Cadmium loss from a silver braze: from evaporation to diffusion control

1. What I want and what I assume

I want the rate at which a dilute volatile solute leaves a solid alloy in vacuum. Two processes act in series: atoms diffuse to the surface, then they leave it. I write the problem for cadmium in a silver braze, with these premises.

(a) The alloy fills the half-space x > 0, with x measured inward from the surface. At t = 0 the cadmium concentration is c₀ everywhere (atoms per volume).
(b) Cadmium moves by Fick's law with a constant diffusivity D. The temperature T is constant.
(c) The surface stays at x = 0. Silver does not evaporate, and I neglect the recession caused by the lost cadmium.
(d) Cadmium is dilute. Its equilibrium vapour pressure above the alloy is γXp₀, where p₀ is the vapour pressure of pure cadmium, γ is a constant activity coefficient and X = c/n is the atomic fraction. The total atomic density n is constant.
(e) No cadmium returns from the vacuum.
(f) The surface may carry a thin film that stores no cadmium and passes a flux proportional to the pressure difference across it.

I count the flux J as positive when cadmium leaves the alloy.

2. The surface loss coefficient

An ideal gas at pressure p has p/(k_B T) atoms per volume. With Maxwellian velocities, the number striking unit area per unit time is that density times √(k_B T/(2πm)), which gives

p/√(2πm k_B T),

where m is the atomic mass. At equilibrium as many atoms leave the alloy as enter it. I let φ be the fraction of striking atoms that enter. By (f) the net outward flux is then φ times the difference between the impingement rates at the alloy's equilibrium pressure and at the actual outside pressure. The outside pressure is zero by (e), so

J = φγp₀X(0,t)/√(2πm k_B T) = k c(0,t),

k = φγp₀/[n√(2πm k_B T)].

The coefficient k has the unit of a velocity. A bare surface that takes in every striking atom has φ = 1.

3. The problem without parameters

Fick's law and conservation of cadmium give

∂c/∂t = D ∂²c/∂x², c(x,0) = c₀.

The diffusive flux towards the surface is D ∂c/∂x. Nothing accumulates at the surface itself, so

D ∂c/∂x = k c at x = 0.

I now set

u = c/c₀, ξ = kx/D, τ = k²t/D.

Both sides of the diffusion equation acquire the factor c₀k²/D, and both sides of the boundary condition acquire kc₀. What remains is

u_τ = u_ξξ, u(ξ,0) = 1, u_ξ = u at ξ = 0,

with subscripts for derivatives. No parameter is left. The solution therefore has one time scale, D/k², and one length scale, D/k.

4. Solving it

The boundary condition mixes u and its slope. I remove the mixture by defining

g = u − u_ξ.

Since g is a linear combination of u and a space derivative of u, it obeys g_τ = g_ξξ. It vanishes at ξ = 0 and starts from 1. A function with these properties is

g = erf(ξ/(2√τ)).

I check the equation directly:

g_ξ = exp(−ξ²/(4τ))/√(πτ),
g_ξξ = −(ξ/(2τ)) exp(−ξ²/(4τ))/√(πτ),
g_τ = −ξ exp(−ξ²/(4τ))/(2√π τ^(3/2)).

The last two lines are equal.

To recover u, I multiply u_ξ − u = −g by e^(−ξ):

∂(e^(−ξ)u)/∂ξ = −e^(−ξ)g.

For bounded u the product e^(−ξ)u vanishes at infinity. Integrating from ξ to infinity and shifting the variable by ξ gives

u(ξ,τ) = ∫₀^∞ e^(−y) g(ξ+y,τ) dy.

This is a weighted mean of g over greater depths, because the weights e^(−y) integrate to 1. I confirm that it meets every condition:

- Diffusion equation: each shifted g satisfies it. For τ above any positive bound the derivatives of g are bounded, so I may differentiate under the integral.
- Start: g lies between 0 and 1 and tends to 1 at every positive depth as τ → 0. By dominated convergence u → 1.
- Boundary: integration by parts gives u_ξ(0,τ) = ∫₀^∞ e^(−y)g_y(y,τ) dy = ∫₀^∞ e^(−y)g(y,τ) dy = u(0,τ), since g(0,τ) = 0.

The solution is also unique among those whose deviation from 1 is square-integrable in depth and whose gradient vanishes at infinity. Let v be the difference of two such solutions. Then

d/dτ ∫₀^∞ (v²/2) dξ = −v(0,τ)² − ∫₀^∞ v_ξ² dξ ≤ 0.

The integral on the left starts at zero and cannot become negative, so v = 0.

5. The closed form

I integrate the expression for u by parts:

u = erf(ξ/(2√τ)) + (1/√(πτ)) ∫₀^∞ exp[−y − (ξ+y)²/(4τ)] dy.

With w = ξ + y the exponent becomes

ξ − w − w²/(4τ) = ξ + τ − (w/(2√τ) + √τ)².

Next I put z = w/(2√τ) + √τ, so that dw = 2√τ dz. The remaining integral is a complementary error function, and

u = erf(ξ/(2√τ)) + exp(ξ+τ) erfc(ξ/(2√τ) + √τ).

At the surface the first term vanishes. I call the surface value

E(τ) = e^τ erfc(√τ).

The flux is kc₀E(τ), or in the original variables

J(t) = k c₀ exp(k²t/D) erfc(k√(t/D)).

The same function gives the relative surface concentration, c(0,t)/c₀ = E(τ).

6. The two limits, with bounds

I write the error function as an integral and set z = √τ + p:

E(τ) = (2/√π) ∫₀^∞ exp(−p² − 2p√τ) dp.

The integrand falls as τ rises, so the flux decreases steadily.

Early times. For τ > 0 I use 1 − 2p√τ ≤ exp(−2p√τ) ≤ 1. Since ∫₀^∞ exp(−p²) dp = √π/2 and ∫₀^∞ p exp(−p²) dp = 1/2,

1 − 2√(τ/π) < E(τ) < 1.

Hence J → kc₀ as t → 0. This is the evaporation limit, the loss from an undepleted surface, with the factor φ contained in k.

Late times. Now I use 1 − p² ≤ exp(−p²) ≤ 1. The integrals of exp(−2p√τ) and p² exp(−2p√τ) are 1/(2√τ) and 1/(4τ^(3/2)), so

(1/√(πτ))[1 − 1/(2τ)] < E(τ) < 1/√(πτ).

Hence, for t much larger than D/k²,

J → c₀√(D/(πt)).

The coefficient k has dropped out: diffusion controls the loss.

Both limiting formulas lie above the true flux at every positive time. They cross where kc₀ = c₀√(D/(πt)), that is at t = D/(πk²). There the flux is 0.584 of kc₀. It has fallen to half of kc₀ at t = 0.591 D/k², and at t = D/k² it is 0.428 of kc₀. The change is therefore a gradual one around D/k².

The full flux is compared with its evaporation and diffusion limits, all in units of kc₀, as a function of τ = k²t/D; no other parameter enters. The full curve stays below both limits and bends gradually from one to the other. Its ratio to the lower of the two limits is smallest where they cross, at τ = 1/π.

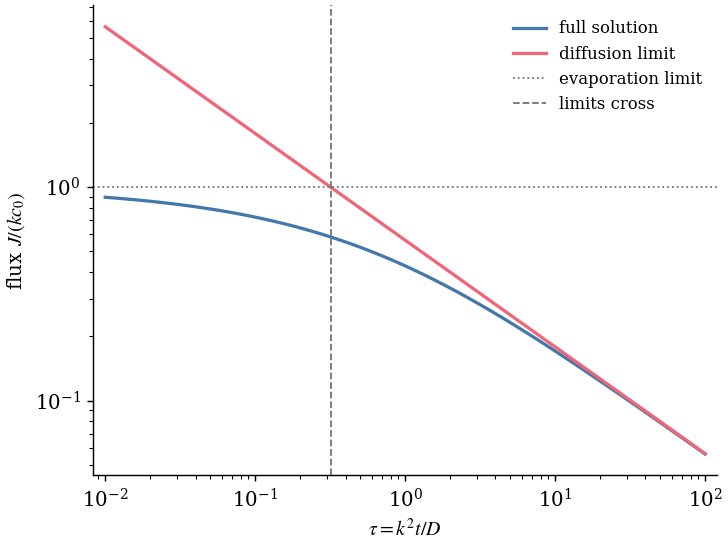

The two limits also yield the time scale from flux readings alone. Let J₀ be the initial flux and B the late limit of J√t. Then J₀ = kc₀ and B = c₀√(D/π), so

D/k² = π(B/J₀)².

I need neither c₀ nor D separately for this.

7. Total loss and the fixed surface

Differentiating E gives

E′(τ) = E(τ) − 1/√(πτ).

I integrate this from 0 to τ, using E(0) = 1, and solve for the integral of E. Since dt = (D/k²)dτ, the number of atoms lost per area is

M(t) = (c₀D/k)[E(τ) − 1 + 2√(τ/π)].

At late times E → 0, and M approaches 2c₀√(Dt/π) − c₀D/k. The surface step thus leaves a permanent deficit c₀D/k relative to a surface held at zero concentration from the start.

Now I can put a bound on the neglected recession. If each lost atom removes a volume 1/n, the surface moves by M/n. Because E < 1, this distance is less than (2X₀/√π)√(Dt), where X₀ = c₀/n. Relative to the diffusion length √(Dt) it is at most 2X₀/√π, which is small for a dilute solute.

8. Numerical illustration: a model silver braze

I take T = 600 K, an initial cadmium fraction X₀ = 10⁻⁴ and the cadmium mass m = 112.41 amu. The other parameters are assumed values of a model braze:

D = 3 × 10⁻²⁰ m²/s
n = 6 × 10²⁸ m⁻³
p₀ = 20 Pa
γ = 0.1
φ = 2 × 10⁻⁶, for a surface covered by a film

First I check why the film matters in this model. With the same parameters but φ = 1, the loss coefficient would be 3.38 × 10⁻⁷ m/s and D/k would be 8.87 × 10⁻⁵ nm. That is below the atomic spacing n^(−1/3) = 0.255 nm. Fick's equation requires √(Dt) to exceed this spacing. Since τ = [√(Dt)/(D/k)]², the bare surface would already have τ = 8.29 × 10⁶ when √(Dt) equals one spacing. Every time that the continuum description admits would then belong to diffusion control.

With the film I obtain

k = 6.76 × 10⁻¹³ m/s,
D/k = 44.4 nm,
D/k² = 6.56 × 10⁴ s,
kc₀ = 4.06 × 10¹² m⁻² s⁻¹.

The crossover length now exceeds the atomic spacing. At the earliest time listed below, the diffusion length is 5.48 nm, more than ten spacings.

I evaluate the flux at four times. The ratio r₁ = J/(kc₀) compares it with the evaporation limit, and r₂ = J/[c₀√(D/(πt))] compares it with the diffusion limit.

t = 10³ s: τ = 0.0152, J = 3.55 × 10¹² m⁻² s⁻¹, r₁ = 0.875, r₂ = 0.191
t = 10⁴ s: τ = 0.152, J = 2.75 × 10¹² m⁻² s⁻¹, r₁ = 0.676, r₂ = 0.468
t = 10⁵ s: τ = 1.52, J = 1.51 × 10¹² m⁻² s⁻¹, r₁ = 0.371, r₂ = 0.812
t = 10⁶ s: τ = 15.2, J = 5.69 × 10¹¹ m⁻² s⁻¹, r₁ = 0.140, r₂ = 0.970

At the first two times the flux is closer to the evaporation limit. At the last two it is closer to the diffusion limit. The crossover of the model braze lies between them.

By the last time the braze has lost M = 9.44 × 10¹⁷ cadmium atoms per m². The bound of section 7 puts the recession below 1.13 × 10⁻⁴ of the diffusion length.

I can also test the half-space premise. Since g increases with depth and u is a mean of g over greater depths, u ≥ g. The relative depletion at depth x is therefore at most erfc(x/(2√(Dt))). At a depth of 1000 nm and the last time this bound is 4.46 × 10⁻⁵. Beyond that depth the solution leaves the cadmium concentration at c₀ to within this fraction.

These numbers belong to the model braze. Its transition from evaporation to diffusion control takes place around t = D/k² = 6.56 × 10⁴ s.